# Hopping parameters from vacancy drift under zero-mean cycling

## Data

I want the hopping parameters of oxygen vacancies in a BaTiO₃ film cycled at 150 °C. Each cycle is a rectangular pulse $+E_1$ lasting $t_1$, followed by $-E_2$ lasting $t_2$. With $E_2=E_1/r$ and $t_2=rt_1$, I have $E_1t_1=E_2t_2$, so the mean field vanishes. Here $r$ = 4 and $t_1$ = 0.01 ms.

The observable is the shift $X$ of the centroid of a vacancy profile after $N$ cycles, counted positive along the strong pulse. The readings are made up for this exercise, each with an independent relative standard error $\sigma$ = 2 %.

| Run | $E_1$ (MV/cm) | $N$ | $X$ (nm) | $\Delta=X/N$ (pm) |
|---|---|---|---|---|
| A | 0.8 | 200000 | 17.5 | 0.0875 |
| B | 1.6 | 20000 | 15.6 | 0.780 |
| C | 2.4 | 5000 | 16.4 | 3.28 |

I will invert A and C and keep B as a check.

## Model

I take independent vacancies hopping between equivalent planes a distance $l$ apart, with none reaching an electrode. The field is uniform and follows the pulses, and the temperature $T$ is constant. A vacancy couples to this field through an effective charge $ze>0$, with $e$ the elementary charge. For a barrier $W$ midway between planes and an attempt frequency $\nu$, I take the forward and backward rates as

$$\Gamma_\pm=\nu\exp\left(-\frac{W\mp zeEl/2}{k_BT}\right).$$

The mean velocity $l(\Gamma_+-\Gamma_-)$ is then $v_0\sinh(E/E_0)$, with

$$v_0=2l\nu\,e^{-W/k_BT},\qquad E_0=\frac{2k_BT}{zel}.$$

Adding the two pulses gives the drift per cycle,

$$\Delta=v_0\left[t_1\sinh\frac{E_1}{E_0}-t_2\sinh\frac{E_2}{E_0}\right]=v_0t_1\,g(x),\qquad x=\frac{E_1}{E_0},$$

$$g(x)=\sinh x-r\sinh\frac{x}{r}=\sum_{j=1}^{\infty}\frac{1-r^{-2j}}{(2j+1)!}\,x^{2j+1}.$$

The linear term has cancelled. For $r>1$ every remaining term is positive, so the vacancies move along the strong pulse. At small field the first term gives

$$\Delta\to\frac{v_0t_1E_1(E_1^2-E_2^2)}{6E_0^3}.$$

Data in this cubic limit fix $v_0/E_0^3$. To separate the two parameters I need the departure from it.

## Inversion

The ratio $Q=\Delta_C/\Delta_A=g(kx_A)/g(x_A)$, where $k$ = 3 is the ratio of the two fields, does not contain $v_0$. To see whether it has a unique root, I define the local exponent

$$n(x)=\frac{d\ln g}{d\ln x}=\frac{x\,[\cosh x-\cosh(x/r)]}{g(x)}.$$

This is the mean of the powers $2j+1$, weighted by the terms of the series. Its derivative $dn/d\ln x$ is their variance, which is positive. Hence $d\ln Q/d\ln x_A=n_C-n_A>0$, and $Q$ rises monotonically from $k^3$ at small $x_A$, growing without bound because $g\to e^x/2$ at large $x$. One root exists if $Q>k^3$, and none otherwise.

The data give $Q$ = 37.5, above $k^3$ = 27. Solving numerically, I find $x_A$ = 0.888. Then $E_0=E_{1,A}/x_A$ = 0.901 MV/cm and $v_0=\Delta_A/[t_1g(x_A)]$ = 76.7 nm/s.

## How the errors carry through

I work to first order in the errors $\epsilon_i=\delta\ln\Delta_i$. Differentiating $\Delta=v_0t_1g(E_1/E_0)$ gives

$$\epsilon_i=\delta\ln v_0-n_i\,\delta\ln E_0.$$

Solving the equations for A and C,

$$\delta\ln E_0=\frac{\epsilon_A-\epsilon_C}{n_C-n_A},\qquad \delta\ln v_0=\frac{n_C\epsilon_A-n_A\epsilon_C}{n_C-n_A}.$$

For independent errors, the relative standard errors and their correlation coefficient are

$$s_E=\frac{\sqrt2\,\sigma}{n_C-n_A},\qquad s_v=\frac{\sigma\sqrt{n_A^2+n_C^2}}{n_C-n_A},\qquad \rho=\frac{n_A+n_C}{\sqrt{2(n_A^2+n_C^2)}}.$$

With $n_A$ = 3.08 and $n_C$ = 3.73, I get $s_E$ = 4.4 %, $s_v$ = 15 % and $\rho$ = 0.996. An overestimate of $E_0$ thus comes with an overestimate of $v_0$.

The first two terms of the series give $n\simeq3+(1+r^{-2})x^2/10$. At fixed $k$ and $\sigma$, both errors therefore diverge as $x_A^{-2}$ when the fields are lowered.

**Check on run B.** The fitted parameters predict $X_B$ = 15.9 nm. The relative error of this prediction is $(1-w)\epsilon_A+w\epsilon_C$, where $w=(n_B-n_A)/(n_C-n_A)$ = 0.383. Including B's own error, the logarithmic residual has standard error $\sigma\sqrt{1+(1-w)^2+w^2}$ = 2.5 %. The reading lies 1.6 % below the prediction, within one standard error.

How far do the readings depart from the cubic limit? I plot $\Delta/E_1^3$ against $E_1$ for the fitted $E_0$ and $v_0$, with $r$ = 4 and $t_1$ = 0.01 ms, so that this limit is a horizontal line. Run A lies only 4.3 % above the line and run C lies 45 % above it; the rise between them fixes $E_0$, and run B, left out of the fit, falls just below the curve.

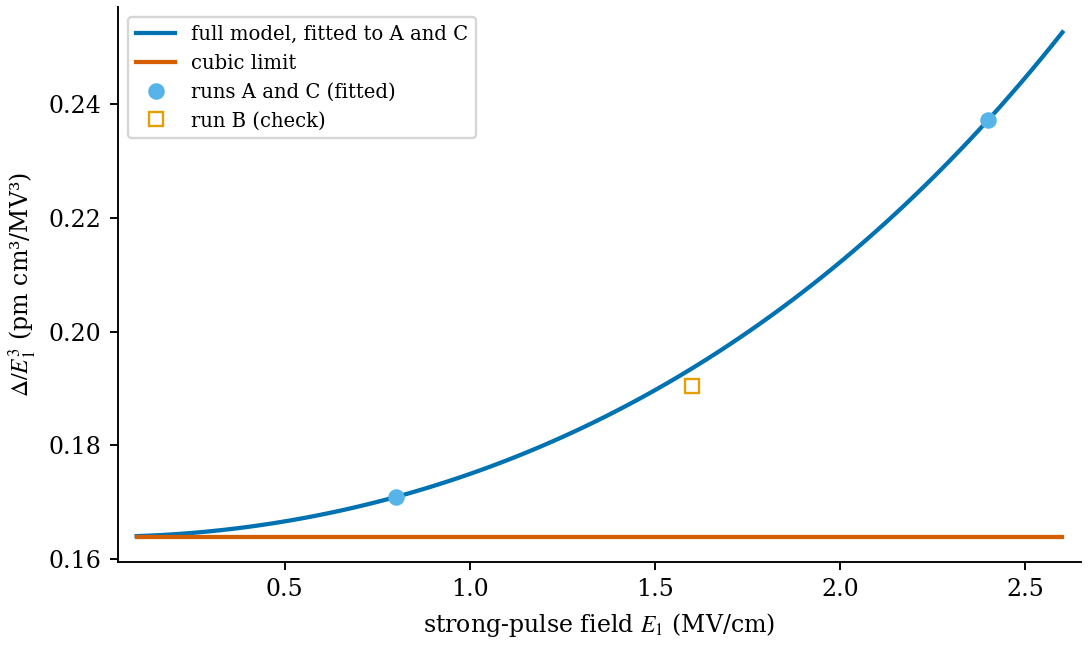

**Pulse imbalance.** If $t_2$ is too long by a fraction $\eta$, each reading changes by $\epsilon_i=-\eta b_i$, with $b=r\sinh(x/r)/g(x)$. The fitted $E_0$ shifts by

$$\delta\ln E_0=-\eta\,\frac{b_A-b_C}{n_C-n_A}.$$

The factor multiplying $-\eta$ is 11.2, so an imbalance of 0.39 % biases $E_0$ by as much as its random error.

## Microscopic parameters

I assume $l=fc$ with $f$ = 0.5, using the compiled lattice constant $c$ = 4.034 Å (Wikipedia, 300 K) unchanged at the cycling temperature. I also assume $\nu$ = 1 × 10¹³ s⁻¹. The following values rest on these assumptions and belong to the model:

$$z=\frac{2k_BT}{elE_0},\qquad W=k_BT\ln\frac{2l\nu}{v_0}.$$

Their standard errors are $zs_E$ and $k_BTs_v$. This gives $z$ = 4.01 ± 0.18 and $W$ = 0.900 ± 0.005 eV. A tenfold increase of the assumed $\nu$ raises $W$ by $k_BT\ln10$ = 0.084 eV, more than ten times the error carried over from the readings.